# Two tuned GaAs stages: overall bandwidth with interstage loading

## Question

An amplifier consists of $N$ identical common-source GaAs transistor stages. The circuit values below describe a model amplifier.

- Each transistor is unilateral. Its drain delivers the current $g_mV$ for a gate voltage $V$, with an assumed $g_m$ of 20 mA/V that does not depend on frequency.
- From each drain to signal ground lie a conductance $G$, a capacitance $C$ (assumed, 0.5 pF) and an adjustable inductance. $G$ and $C$ include the transistor's output conductance and output capacitance. $G$ stays fixed when the inductance is adjusted.
- Each gate presents a capacitance $C_g$ in parallel with a bias resistor $R_g$ (assumed, 500 Ω) to signal ground. The gate is a parallel-plate capacitor across a uniform depletion layer, with assumed gate length 0.5 µm, gate width 200 µm and depletion depth 0.1 µm. The static dielectric constant of GaAs at 300 K is 12.87 (compiled value, Rakita 2019).
- Each drain connects to the next gate through a signal short circuit. The last drain drives one more gate of the same kind, with its own bias resistor. An ideal voltage source drives the first gate.

Tested alone, with its drain connected to no gate and its inductance set for resonance at $f_0$ = 10 GHz, one stage has the half-power (3 dB) bandwidth $B_1$ = 1 GHz. In the amplifier, every drain node is tuned to $f_0$ with everything connected to it.

(a) Find the inductance needed at each drain. [3 marks]

(b) Derive the overall half-power bandwidth for $N$ stages and its leading form for large $N$. Evaluate the bandwidth for $N=2$. [9 marks]

(c) Find the magnitude of the voltage gain at $f_0$ for $N=2$. [3 marks]

(d) For $N=2$, the final gate and its bias resistor are removed and the second drain is retuned to $f_0$. Find the overall bandwidth. [5 marks]

Conventions: phasors vary as $e^{j\omega t}$, with $\omega=2\pi f$ and $\omega_0=2\pi f_0$. Bandwidth is the difference, in hertz, between the two frequencies at which $|V_{\rm out}/V_{\rm in}|^2$ is half its value at $f_0$.

## Wrong attempt: the loading by the next gate is neglected

**This attempt is wrong. Its answers earn no marks for the results.**

Let $V_1$ be the first gate voltage and $V_2$ the first drain voltage. The attempt writes the current balance at the first drain as

$$g_mV_1+\left(G+j\omega C+\frac{1}{j\omega L}\right)V_2=0. \tag{W1}$$

Resonance at $f_0$ then requires

$$L=\frac{1}{\omega_0^2C}, \tag{W2}$$

which gives 0.507 nH. The attempt assigns each stage its stand-alone bandwidth $B_1$, so that two stages give

$$B=B_1\sqrt{2^{1/2}-1}. \tag{W3}$$

The result is 644 MHz. With $G=2\pi B_1C$, or 3.14 mA/V, the gain at $f_0$ is put at

$$\left|\frac{V_3}{V_1}\right|=\left(\frac{g_m}{G}\right)^2, \tag{W4}$$

where $V_3$ is the second drain voltage. This gives 40.5. For part (d) the attempt repeats the bandwidth from (W3), since no gate appears in its equations.

## The symptom

None of the attempt's answers contains $R_g$ or $C_g$. Let $R_g\to0$. The first drain is then shorted to ground, $V_2$ vanishes, and the amplifier has no output. Equation (W4) nevertheless gives the same gain as before.

The currents show the same contradiction at the given $R_g$. According to (W1) and (W2), at $f_0$ the whole drain current $g_m|V_1|$ flows through $G$, so $|V_2|=g_m|V_1|/G$. The bias resistor of the second gate has this same voltage across it. It would carry the fraction

$$\frac{|V_2|/R_g}{g_m|V_1|}=\frac{1}{GR_g}$$

of the drain current, which is 63.7 %. That current is missing from the balance, so Kirchhoff's current law is violated.

The tuning fails as well. With the inductance from (W2), the node including the gate capacitance has zero total susceptance at

$$f_0\sqrt{\frac{C}{C+C_g}},$$

which is 9.02 GHz instead of 10 GHz.

## The faulty line

The first faulty line is **(W1)**. The bracket must contain every admittance connected to the drain, including $1/R_g+j\omega C_g$ of the next gate.

The shrinkage factor in (W3) is correct for two identical stages. The bandwidth multiplying it is not: it must be the bandwidth of a stage in place, with the next gate connected. Unilateral transistors remove the reaction of later nodes on earlier ones, but they do not remove the input admittance of the next gate.

## Mended derivation

**Node equation.** The parallel-plate gate capacitance is

$$C_g=\frac{\varepsilon_r\varepsilon_0L_gW_g}{d},$$

where $L_g$, $W_g$ and $d$ are the gate length, gate width and depletion depth. Its value is 0.114 pF. Define the loaded conductance and capacitance

$$G_L=G+\frac1{R_g},\qquad C_L=C+C_g.$$

They are 5.14 mA/V and 0.614 pF. For stage $k$, with gate voltage $V_k$ and drain voltage $V_{k+1}$,

$$g_mV_k+\left(G_L+j\omega C_L+\frac1{j\omega L}\right)V_{k+1}=0. \tag{1}$$

**Part (a).** The susceptance vanishes at $f_0$ when

$$L=\frac1{\omega_0^2C_L}. \tag{2}$$

The required inductance is **0.413 nH** at each drain.

**Part (b), one stage in place.** Put

$$\xi=\frac{f}{f_0}-\frac{f_0}{f},\qquad Q=\frac{\omega_0C_L}{G_L}.$$

With (2), the bracket in (1) becomes $G_L(1+jQ\xi)$, and therefore

$$\frac{V_{k+1}}{V_k}=-\frac{g_m}{G_L}\,\frac1{1+jQ\xi}. \tag{3}$$

The half-power condition for one stage is $Q\xi=\pm1$. To turn a condition on $\xi$ into a bandwidth, write $\xi=\pm\beta/f_0$ with $\beta>0$. This is the quadratic $f^2\mp\beta f-f_0^2=0$, whose positive solutions are

$$f_\pm=\sqrt{f_0^2+\frac{\beta^2}{4}}\pm\frac{\beta}{2}. \tag{4}$$

Their difference is $\beta$. For one stage $\beta=f_0/Q$, so the loaded bandwidth is

$$B_L=\frac{G_L}{2\pi C_L}=B_1\,\frac{1+1/(GR_g)}{1+C_g/C}. \tag{5}$$

The second form uses $G=2\pi B_1C$, which follows from the same argument applied to the stage tested alone. The value of $B_L$ is 1.33 GHz.

**Part (b), $N$ stages.** Every drain sees the same load, so the overall transfer function is the $N$th power of (3). Half power requires

$$\left(1+Q^2\xi^2\right)^N=2,\qquad\text{hence}\qquad Q|\xi|=\sqrt{2^{1/N}-1}.$$

By (4), the separation of the band edges is $f_0|\xi|$:

$$\boxed{B_N=B_L\sqrt{2^{1/N}-1}} \tag{6}$$

For large $N$, the expansion $2^{1/N}=e^{(\ln2)/N}=1+(\ln2)/N+\dots$ gives

$$B_N\simeq B_L\sqrt{\frac{\ln2}{N}}, \tag{7}$$

where $\sqrt{\ln2}$ is 0.833. Since $e^x>1+x$ for $x>0$, the leading form (7) lies below (6) at every finite $N$. At $N=2$ it is lower by 8.5 %, so (6) is used for the evaluation.

For $N=2$ the factor in (6) is 0.644, and the overall bandwidth is **858 MHz**.

**Part (c).** At $f_0$, $\xi=0$, and (3) gives

$$\left|\frac{V_3}{V_1}\right|=\left(\frac{g_m}{G_L}\right)^2. \tag{8}$$

The voltage gain is **15.1**.

**Part (d).** The first drain still drives a gate and keeps the bandwidth $B_L$. The second drain now has the bandwidth $B_1$ and needs the inductance from (W2), which is correct for a drain without a gate. The stages are no longer identical, so (6) does not apply. With $B=f_0|\xi|$ at the band edges, half power requires

$$\left(1+\frac{B^2}{B_L^2}\right)\left(1+\frac{B^2}{B_1^2}\right)=2.$$

Multiplying out gives $B^4+(B_1^2+B_L^2)B^2-B_1^2B_L^2=0$. Its positive solution for $B^2$ is

$$B^2=\frac{\sqrt{(B_1^2+B_L^2)^2+4B_1^2B_L^2}-(B_1^2+B_L^2)}{2}. \tag{9}$$

The overall bandwidth is **732 MHz**. Setting $B_L=B_1$ in (9) recovers $B^2=B_1^2(\sqrt2-1)$, in agreement with the two-stage formula.

## Size of the error

For the two-stage model amplifier at 10 GHz:

| Quantity | Wrong attempt | Mended result |
|---|---:|---:|
| Inductance at each drain, (a) | 0.507 nH | 0.413 nH |
| Bandwidth of one stage in place | 1 GHz | 1.33 GHz |
| Overall bandwidth, (b) | 644 MHz | 858 MHz |
| Voltage gain at $f_0$, (c) | 40.5 | 15.1 |
| Overall bandwidth, (d) | 644 MHz | 732 MHz |

In part (b) the attempt understates the bandwidth by 25.0 %. The shrinkage factor cancels from the ratio of the two answers, so this percentage is the same for every $N$ with the same loading. In part (d) the bandwidth is understated by 12.1 %.

The gain is overstated by the factor $(G_L/G)^2$, which is 2.68, or 8.56 dB.

The sign of the bandwidth error follows from (5). Loading widens a stage when $1/(GR_g)>C_g/C$, which is equivalent to

$$\frac1{2\pi R_gC_g}>B_1.$$

Here the left side is 2.79 GHz, so the condition is met and the neglected loading makes the calculated bandwidth too small. If the inequality is reversed, the same slip makes it too large.

The sign condition from (5) is illustrated by the overall two-stage bandwidth as a function of $R_g$, with $B_1$ = 1 GHz, $C$ = 0.5 pF and $C_g$ = 0.114 pF held fixed and every drain tuned to $f_0$. Both mended bandwidths fall as $R_g$ rises, while the wrong attempt gives a constant. All three meet at $R_g=1/(2\pi B_1C_g)$, which is 1400 Ω; the attempt understates the bandwidth to the left of this value and overstates it to the right.

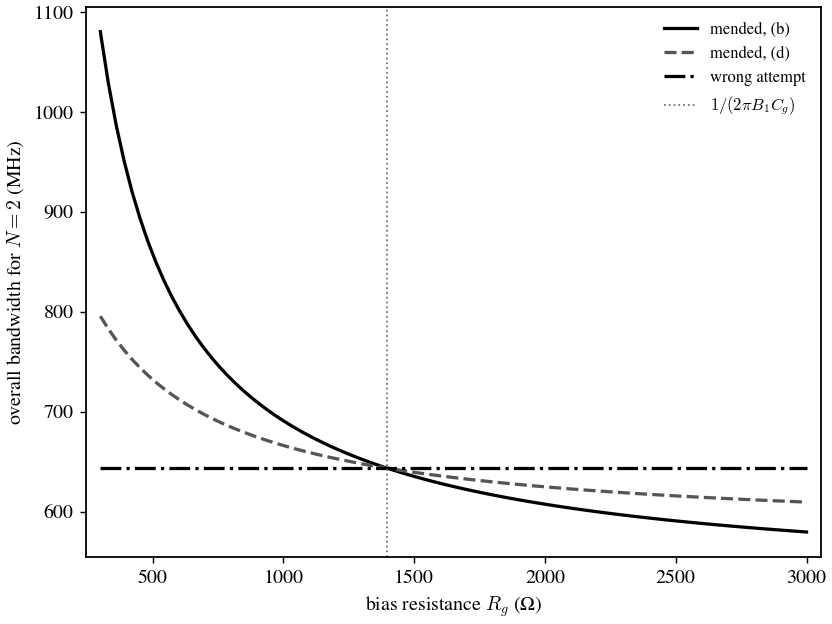

The gain-bandwidth product of one stage in place is

$$\frac{g_m}{G_L}B_L=\frac{g_m}{2\pi C_L}.$$

The bias resistor cancels from this product: it trades gain for bandwidth. The gate capacitance remains and lowers the product by the factor $C/C_L$ from its stand-alone value.